Three model contacts between a metal and a two-dimensional semiconductor share an activation energy $E_a$ of 270 meV at 300 K. $E_a$ is the thermally weighted mean of the threshold energies above which carriers get through, calculated semiclassically for an interior without scattering. Is 270 meV the interior band edge, or a contact barrier lowered by tunnelling?

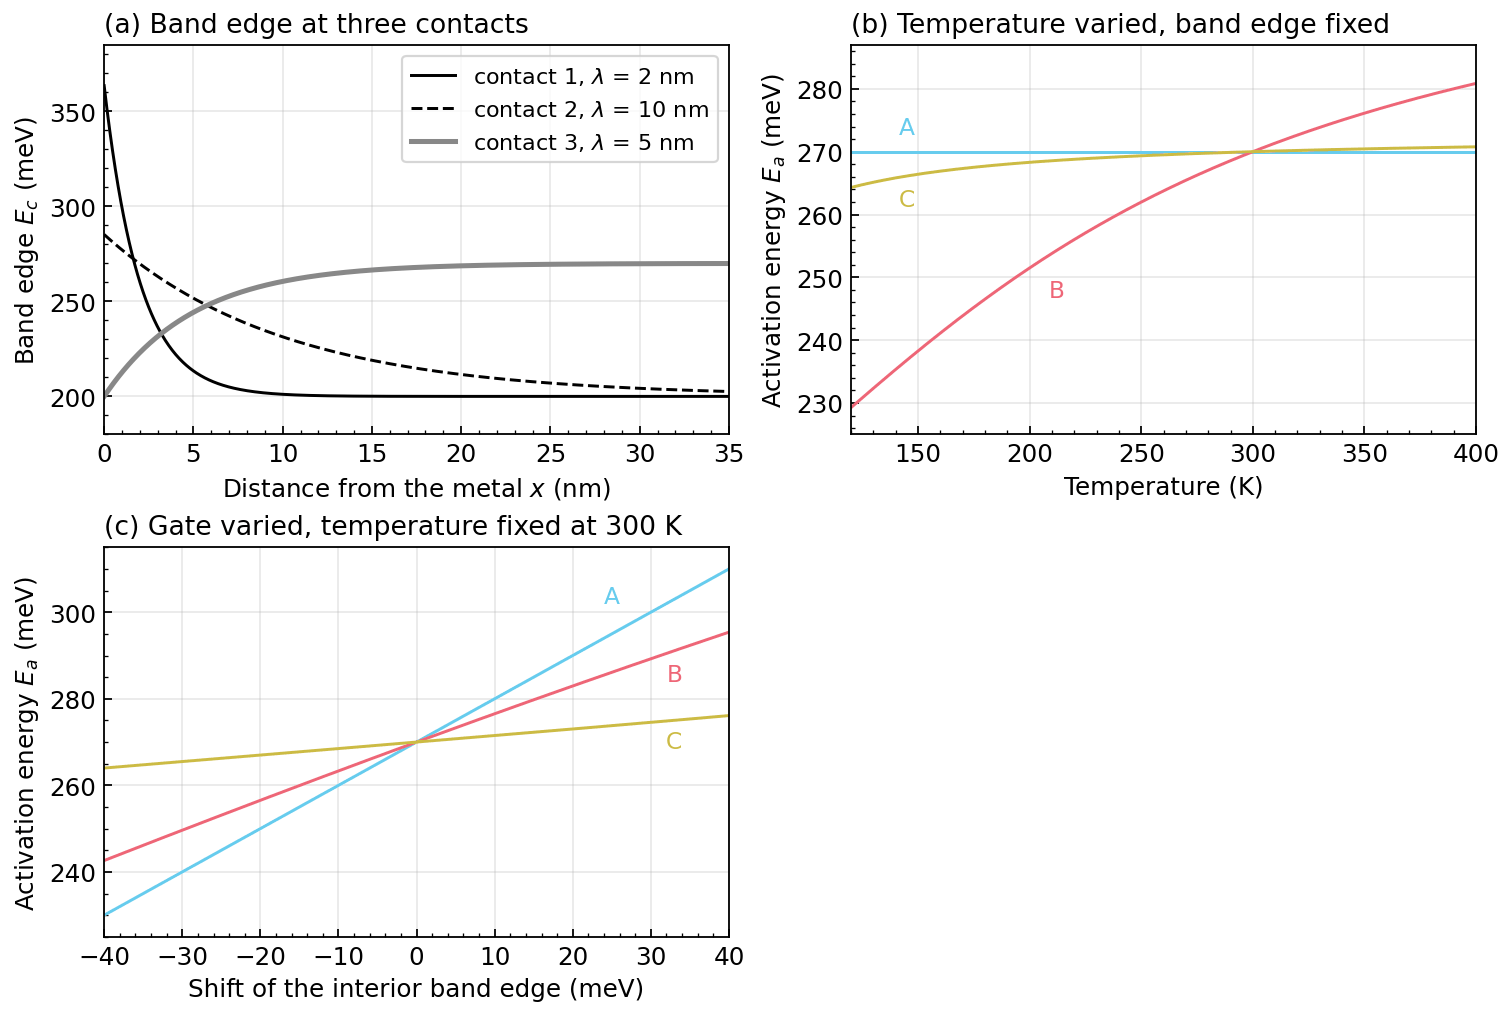

Rise of $E_a$ in meV, read to about ±1 in (b) and ±2 in (c):

| Curve | (b) 200 → 400 K | (c) shift −40 → +40 meV |
|---|---:|---:|
| A | 0 | 80 |
| B | 29 | 53 |
| C | 2–3 | 12 |

The two columns rank the contacts differently. Temperature responds to the spread of the thresholds, the gate to how far they follow the interior. A and C both have little spread, but only A's threshold moves fully with the interior.

So to tell A (contact 3) from C (contact 2), use the gate. Extract $E_a$ from short temperature sweeps around 300 K, with the interior edge shifted by −20 and then +20 meV. A rise of 40 meV means the interior edge; about 6 meV means the wide barrier, whose true height is where the dashed curve in (a) meets the metal. Keep the channel's resistance negligible, or it could imitate A.